**What "two-level" assumes.** Take two orthonormal determinants, the reference $|\Phi_0\rangle$ and one double excitation $|\Phi_1\rangle$, whose span the Hamiltonian maps into itself. Measure all energies from $\langle\Phi_0|H|\Phi_0\rangle$. In this basis

$$H=\begin{pmatrix}0&K\\K&2D\end{pmatrix},\qquad D>0,\quad K\ \text{real},\quad K\neq0. \tag{1}$$

The factor 2 is a convention: $2D$ is the difference of the diagonal elements. The cluster operator is $T=t\tau$, with a real amplitude $t$ and an excitation operator that acts in this space as $\tau=|\Phi_1\rangle\langle\Phi_0|$. We want the values of $K/D$ for which the Jacobi iteration for $t$ finds the ground state.

**Why the amplitude equation is a quadratic.** Orthogonality gives $\tau^2=0$, so $e^{\pm T}=1\pm t\tau$ and $e^T|\Phi_0\rangle=|\Phi_0\rangle+t|\Phi_1\rangle$. The similarity-transformed Hamiltonian is a product of three small matrices:

$$e^{-T}He^{T}=\begin{pmatrix}1&0\\-t&1\end{pmatrix}\begin{pmatrix}0&K\\K&2D\end{pmatrix}\begin{pmatrix}1&0\\t&1\end{pmatrix}=\begin{pmatrix}Kt&K\\K+2Dt-Kt^2&2D-Kt\end{pmatrix}.$$

The coupled cluster equations are read from the first column. Its upper entry is the energy, and its lower entry, the residual $R$, is required to vanish:

$$E=Kt,\qquad R(t)=K+2Dt-Kt^2=0. \tag{2}$$

When $R=0$ the transformed matrix is triangular. A similarity transformation preserves eigenvalues, so $Kt$ is then an eigenvalue of $H$.

**Which root is the ground state.** With $\Omega=\sqrt{D^2+K^2}$, the solutions of (2) are

$$t_\pm=\frac{D\pm\Omega}{K},\qquad E_\pm=Kt_\pm=D\pm\Omega. \tag{3}$$

The subscript refers to the order of the energies, whatever the sign of $K$. Since $\Omega>D$, the ground root has $E_-<0$, which is the correlation energy, and the upper root has $E_+>2D$. Both roots are real and distinct for all parameters allowed by (1). A failure of the iteration therefore cannot be blamed on a missing solution.

**What the Jacobi step is.** In $R(t)=0$, keep the diagonal term $2Dt$ as the unknown and evaluate the other terms with the previous amplitude. This gives

$$t_{n+1}=t_n-\frac{R(t_n)}{2D}=\frac{K\,(t_n^2-1)}{2D}\equiv g(t_n). \tag{4}$$

No damping or mixing of earlier iterates is applied. The first form shows that the fixed points of $g$ are the two roots (3). The energy after $n$ steps is $E^{(n)}=Kt_n$. The "zero start" $t_0=0$ is the reference determinant itself, and it gives $E^{(1)}=-K^2/(2D)$.

**Why the slope decides.** Say that the iteration *converges locally* to a root if every start in some open interval around that root produces a sequence tending to it. Put $\epsilon_n=t_n-t_\pm$ and subtract $t_\pm=g(t_\pm)$ from (4). The difference of squares is $t_n^2-t_\pm^2=(2t_\pm+\epsilon_n)\epsilon_n$, so, with no term dropped,

$$\epsilon_{n+1}=\Big(\mu_\pm+\frac{K}{2D}\,\epsilon_n\Big)\epsilon_n,\qquad \mu_\pm=g'(t_\pm)=\frac{Kt_\pm}{D}=1\pm\sqrt{1+\frac{K^2}{D^2}}. \tag{5}$$

Suppose a root has $|\mu|<1$, and choose $q$ with $|\mu|<q<1$. For $|\epsilon_n|\le 2D(q-|\mu|)/|K|$ the bracket in (5) has magnitude at most $q$. The next error then lies in the same interval, and induction gives $|\epsilon_n|\le q^n|\epsilon_0|$. The convergence is geometric, and the ratio of successive nonzero errors tends to $\mu$.

Suppose instead $|\mu|>1$, and choose $1<q<|\mu|$. For $|\epsilon_n|\le 2D(|\mu|-q)/|K|$ the bracket has magnitude at least $q$, so a nonzero error grows until it leaves this interval: the root *repels*. A sequence can then tend to the root only by landing on it after finitely many steps. Each value has at most two preimages under $g$, so the starts that do this form a countable set. They fill no interval, and there is no local convergence.

**Where the square root of three comes from.** The square root in (5) exceeds 1. Hence $\mu_+>2$, and the upper root repels for every $K$ and $D$ allowed by (1).

For the same reason $\mu_-<0$, so small errors about the ground root alternate in sign. The condition $|\mu_-|<1$ reduces to $\mu_->-1$, that is

$$\sqrt{1+K^2/D^2}<2\quad\Longleftrightarrow\quad |K|<\sqrt3\,D. \tag{6}$$

For $|K|>\sqrt3\,D$ the ground root repels too. Two questions remain: what happens at equality, where $\mu_-=-1$, and whether the zero start is close enough to the root.

**Why the zero start is close enough.** Rescale the amplitude by $z_n=Kt_n/(2D)=E^{(n)}/(2D)$. Multiplying (4) by $K/(2D)$ leaves a map with one parameter:

$$z_{n+1}=f(z_n)=z_n^2-a,\qquad a=\frac{K^2}{4D^2}. \tag{7}$$

Its fixed points are $z_\pm=\tfrac12(1\pm\sqrt{1+4a})$, and (6) reads $a<3/4$. The interval $J=[-a,0]$ contains the zero start. It has $z_-$ in its interior, because $z_-<0$ and $z_-=z_-^2-a>-a$, and it excludes $z_+>1$.

Let $a\le1$. Then $f$ maps $J$ onto $[-a,a^2-a]$, which lies in $J$. On $J$ the map $f$ is strictly decreasing, so the double step $f\circ f$ is increasing. An increasing map passes the order of two successive terms on to the next pair. For any start in $J$, the even iterates and the odd iterates therefore each form a bounded monotone sequence. Each converges, and by continuity its limit is a zero of

$$f(f(z))-z=(z^2-z-a)\Big[\big(z+\tfrac12\big)^2+\tfrac34-a\Big]. \tag{8}$$

The first factor vanishes at $z_\pm$. For $a<3/4$ the second factor has no real zero. For $a=3/4$ its zero is $-\tfrac12$, which is $z_-$ itself. In both cases $z_-$ is the sole candidate in $J$, so both subsequences tend to it. This proves convergence from all of $J$ for $a\le3/4$, equality included.

**How fast it converges at equality.** Set $a=3/4$ and $w_n=z_n+\tfrac12$. Equation (7) becomes $w_{n+1}=-w_n+w_n^2$, and applying it twice gives

$$w_{n+2}=w_n-2w_n^3+w_n^4,\qquad \frac1{w_{n+2}^2}-\frac1{w_n^2}=4+O(w_n).$$

Since $f$ is one-to-one on $J$, a start in $J$ other than $z_-$ never lands on $z_-$, and the reciprocals exist. We have shown that $w_n\to0$, so the increase of $1/w_n^2$ per double step tends to 4. Summing the increments gives $1/w_n^2\sim2n$, or

$$|E^{(n)}-E_-|=2D|w_n|\sim D\sqrt{2/n}.$$

At the threshold the error falls as a power of $n$ instead of geometrically.

**The result in full.** Under premises (1), the iteration (4) converges locally to the ground root if and only if

$$\boxed{\,|K|\le\sqrt3\,D\,} \tag{9}$$

and in this range it converges from the zero start. The convergence is geometric, with error ratio $\mu_-=1-\sqrt{1+K^2/D^2}$, when the inequality is strict, and goes as $n^{-1/2}$ at equality. The upper root has slope above 2 and repels throughout.

**What the iterates do beyond the threshold.** For $a>3/4$ the second factor of (8) has two real zeros, $z_{\mathrm p},z_{\mathrm q}=\tfrac12(-1\pm\sqrt{4a-3})$. They are fixed by the double step but not by the single step, so $f$ exchanges them. The energies of this two-cycle are

$$E_{\mathrm p},E_{\mathrm q}=-D\pm\sqrt{K^2-3D^2}. \tag{10}$$

By the chain rule the slope of the double step on the cycle is $4z_{\mathrm p}z_{\mathrm q}=4(1-a)=4-K^2/D^2$. The cycle thus attracts nearby starts for $3<K^2/D^2<5$. For $3<K^2/D^2\le4$ we still have $a\le1$, and the monotone argument applies to the zero start. Its limit cannot be the repelling point $z_-$, on which it never lands, so it approaches the cycle. Averaging the two energies does not recover the ground state: their mean is $-D$, whereas $\Omega>2D$ puts $E_-=D-\Omega$ below $-D$.

For $K^2>8D^2$, that is $a>2$, the zero start runs away. The polynomial $z^2-z-a$ is positive at $z=a$, so $a>z_+$ and $z_2=a^2-a>z_+^2-a=z_+$. From then on

$$z_{n+1}-z_+=(z_n+z_+)(z_n-z_+),$$

and the first factor exceeds 2, so the distance from $z_+$ more than doubles at each step.

**Why the threshold belongs to the denominator.** Replace $2D$ in the first form of (4) by any $\Delta>0$, so that $t_{n+1}=t_n-R(t_n)/\Delta$. The fixed points do not move. From (2) and (3), $R'(t_\pm)=2D-2Kt_\pm=\mp2\Omega$. The error recursion keeps the form (5), with $K/\Delta$ in place of $K/(2D)$ and with slopes

$$\mu_\pm(\Delta)=1\pm\frac{2\Omega}{\Delta}=1\pm\frac{E_+-E_-}{\Delta}. \tag{11}$$

The ground root attracts when the true gap $E_+-E_-$ is less than twice the denominator, and repels when it is more. For $\Delta=2D$ the first condition is (6) again. The choice $\Delta=2(D+|K|)$ exceeds $2\Omega$, and so gives $0<\mu_-<1$ at every coupling. No positive $\Delta$ makes the upper root attract.

**How the Hubbard dimer fits the model.** Put two electrons on two sites with orthonormal orbitals $\chi_1,\chi_2$ and zero site energy. Let the hopping matrix element be $-h$, with $h>0$, and let $U>0$ be the repulsion of two electrons on one site. The singlets that are even under exchange of the sites have the spatial parts

$$|\mathrm{ion}\rangle=\frac{\chi_1\chi_1+\chi_2\chi_2}{\sqrt2},\qquad|\mathrm{cov}\rangle=\frac{\chi_1\chi_2+\chi_2\chi_1}{\sqrt2}.$$

Either electron can hop, so before any shift of the energy zero

$$H|\mathrm{cov}\rangle=-2h|\mathrm{ion}\rangle,\qquad H|\mathrm{ion}\rangle=U|\mathrm{ion}\rangle-2h|\mathrm{cov}\rangle.$$

These two states span an invariant space, as (1) requires. With the bonding and antibonding orbitals $\pi,\pi^*=(\chi_1\pm\chi_2)/\sqrt2$, the closed-shell determinants are

$$|\Phi_0\rangle=|\pi^2\rangle=\frac{|\mathrm{ion}\rangle+|\mathrm{cov}\rangle}{\sqrt2},\qquad|\Phi_1\rangle=|\pi^{*2}\rangle=\frac{|\mathrm{ion}\rangle-|\mathrm{cov}\rangle}{\sqrt2}.$$

The singly excited singlet is odd under exchange of the sites and does not couple to them. The diagonal elements are $U/2-2h$ and $U/2+2h$, and the off-diagonal element is $U/2$. Thus $D=2h$ and $K=U/2$, and (9) becomes

$$U\le4\sqrt3\,h, \tag{12}$$

with geometric convergence for $U/h$ below 6.93. In $|\Phi_0\rangle$ each site holds half an electron of each spin, so the Hartree–Fock orbital energies are $U/2\mp h$. Twice their difference is $4h=2D$: for this dimer the orbital-energy denominator gives the same iteration (4).

**Numbers for a twisted ethylene π model.** Represent the two carbon $p$ orbitals by the dimer. Assume that a twist by $\theta$ about the C–C axis, with $0\le\theta<\pi/2$, changes the hopping to $h=h_0\cos\theta$ and leaves $U$ unchanged. Take the assumed values $h_0$ = 3.0 eV and $U$ = 6.0 eV; the results below belong to this model. Then $K$ = 3 eV and

$$\frac KD=\frac{U}{4h_0\cos\theta}.$$

The ratio reaches $\sqrt3$ at a twist of 73.2°, the largest angle at which the iteration converges locally to the ground root. It reaches $\sqrt5$ at 77.1° and $\sqrt8$ at 79.8°. The table follows the zero start at four angles, with energies in eV.

| Quantity | 0° | 70° | 75° | 80° |
|---|---|---|---|---|
| $K/D$ | 0.500 | 1.462 | 1.932 | 2.879 |
| $\mu_-$ from (5) | -0.118 | -0.771 | -1.175 | -2.048 |
| $E^{(1)}$ | -0.750 | -2.193 | -2.898 | -4.319 |
| $E^{(2)}$ | -0.703 | -1.021 | -0.194 | 4.633 |
| $E^{(3)}$ | -0.709 | -1.939 | -2.886 | 5.982 |
| $E^{(4)}$ | -0.708 | -1.277 | -0.217 | 12.856 |
| $E^{(7)}$ | -0.708 | -1.710 | -2.882 | 3.49 × 10⁶ |
| $E^{(8)}$ | -0.708 | -1.480 | -0.224 | 5.83 × 10¹² |
| $E_-$ from (3) | -0.708 | -1.583 | -1.825 | -2.134 |

The first two angles satisfy (6), and the iterates close in on $E_-$ from alternate sides. Near the root a tenfold reduction of the error takes $-1/\log_{10}|\mu_-|$ steps, which is 1.1 for the planar geometry and 8.9 at 70°.

At 75° the ratio $K^2/D^2$ lies between 3 and 4. The iterates approach the two-cycle (10), with energies -0.224 eV and -2.882 eV. Their mean, -1.553 eV, lies above $E_-$.

The twist angle $\theta$ runs through the threshold in the figure, which shows $E_-$, the iterates $E^{(7)}$ and $E^{(8)}$ of the zero start, and the two-cycle (10) for $h_0$ = 3.0 eV and $U$ = 6.0 eV. The two cycle energies, drawn on top of $E_-$ where no cycle exists, branch off at 73.2°, while the ground root itself passes smoothly through this angle. The iterates lie on opposite sides of $E_-$ and separate already before the threshold, because convergence slows as $\mu_-$ approaches $-1$; beyond it they follow the two branches of the cycle.

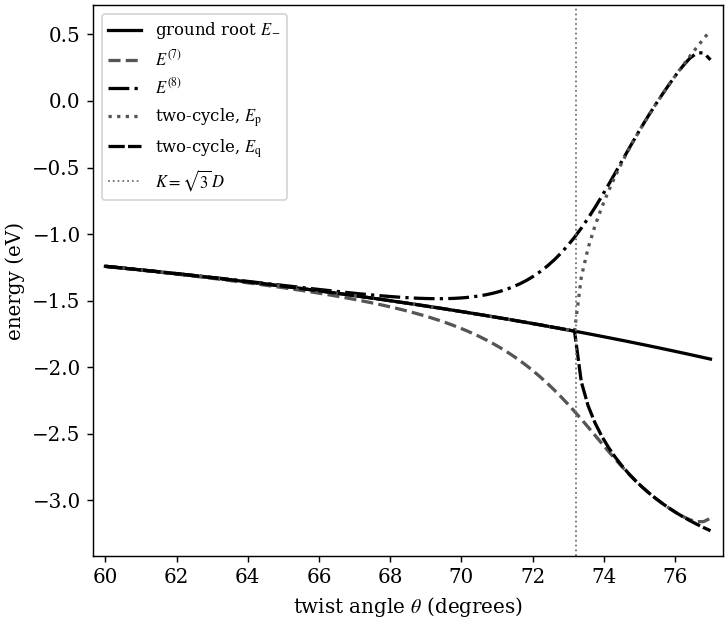

At 80° the ratio $K^2/D^2$ exceeds 8 and the iterates grow without bound, although the ground root is finite, $t_-$ = -0.711. With the denominator $\Delta=2(D+K)$ = 8.08 eV, the slope (11) at that root becomes 0.214. Eight steps from the zero start then give -2.134 eV, which agrees with $E_-$ to better than one part in $10^4$.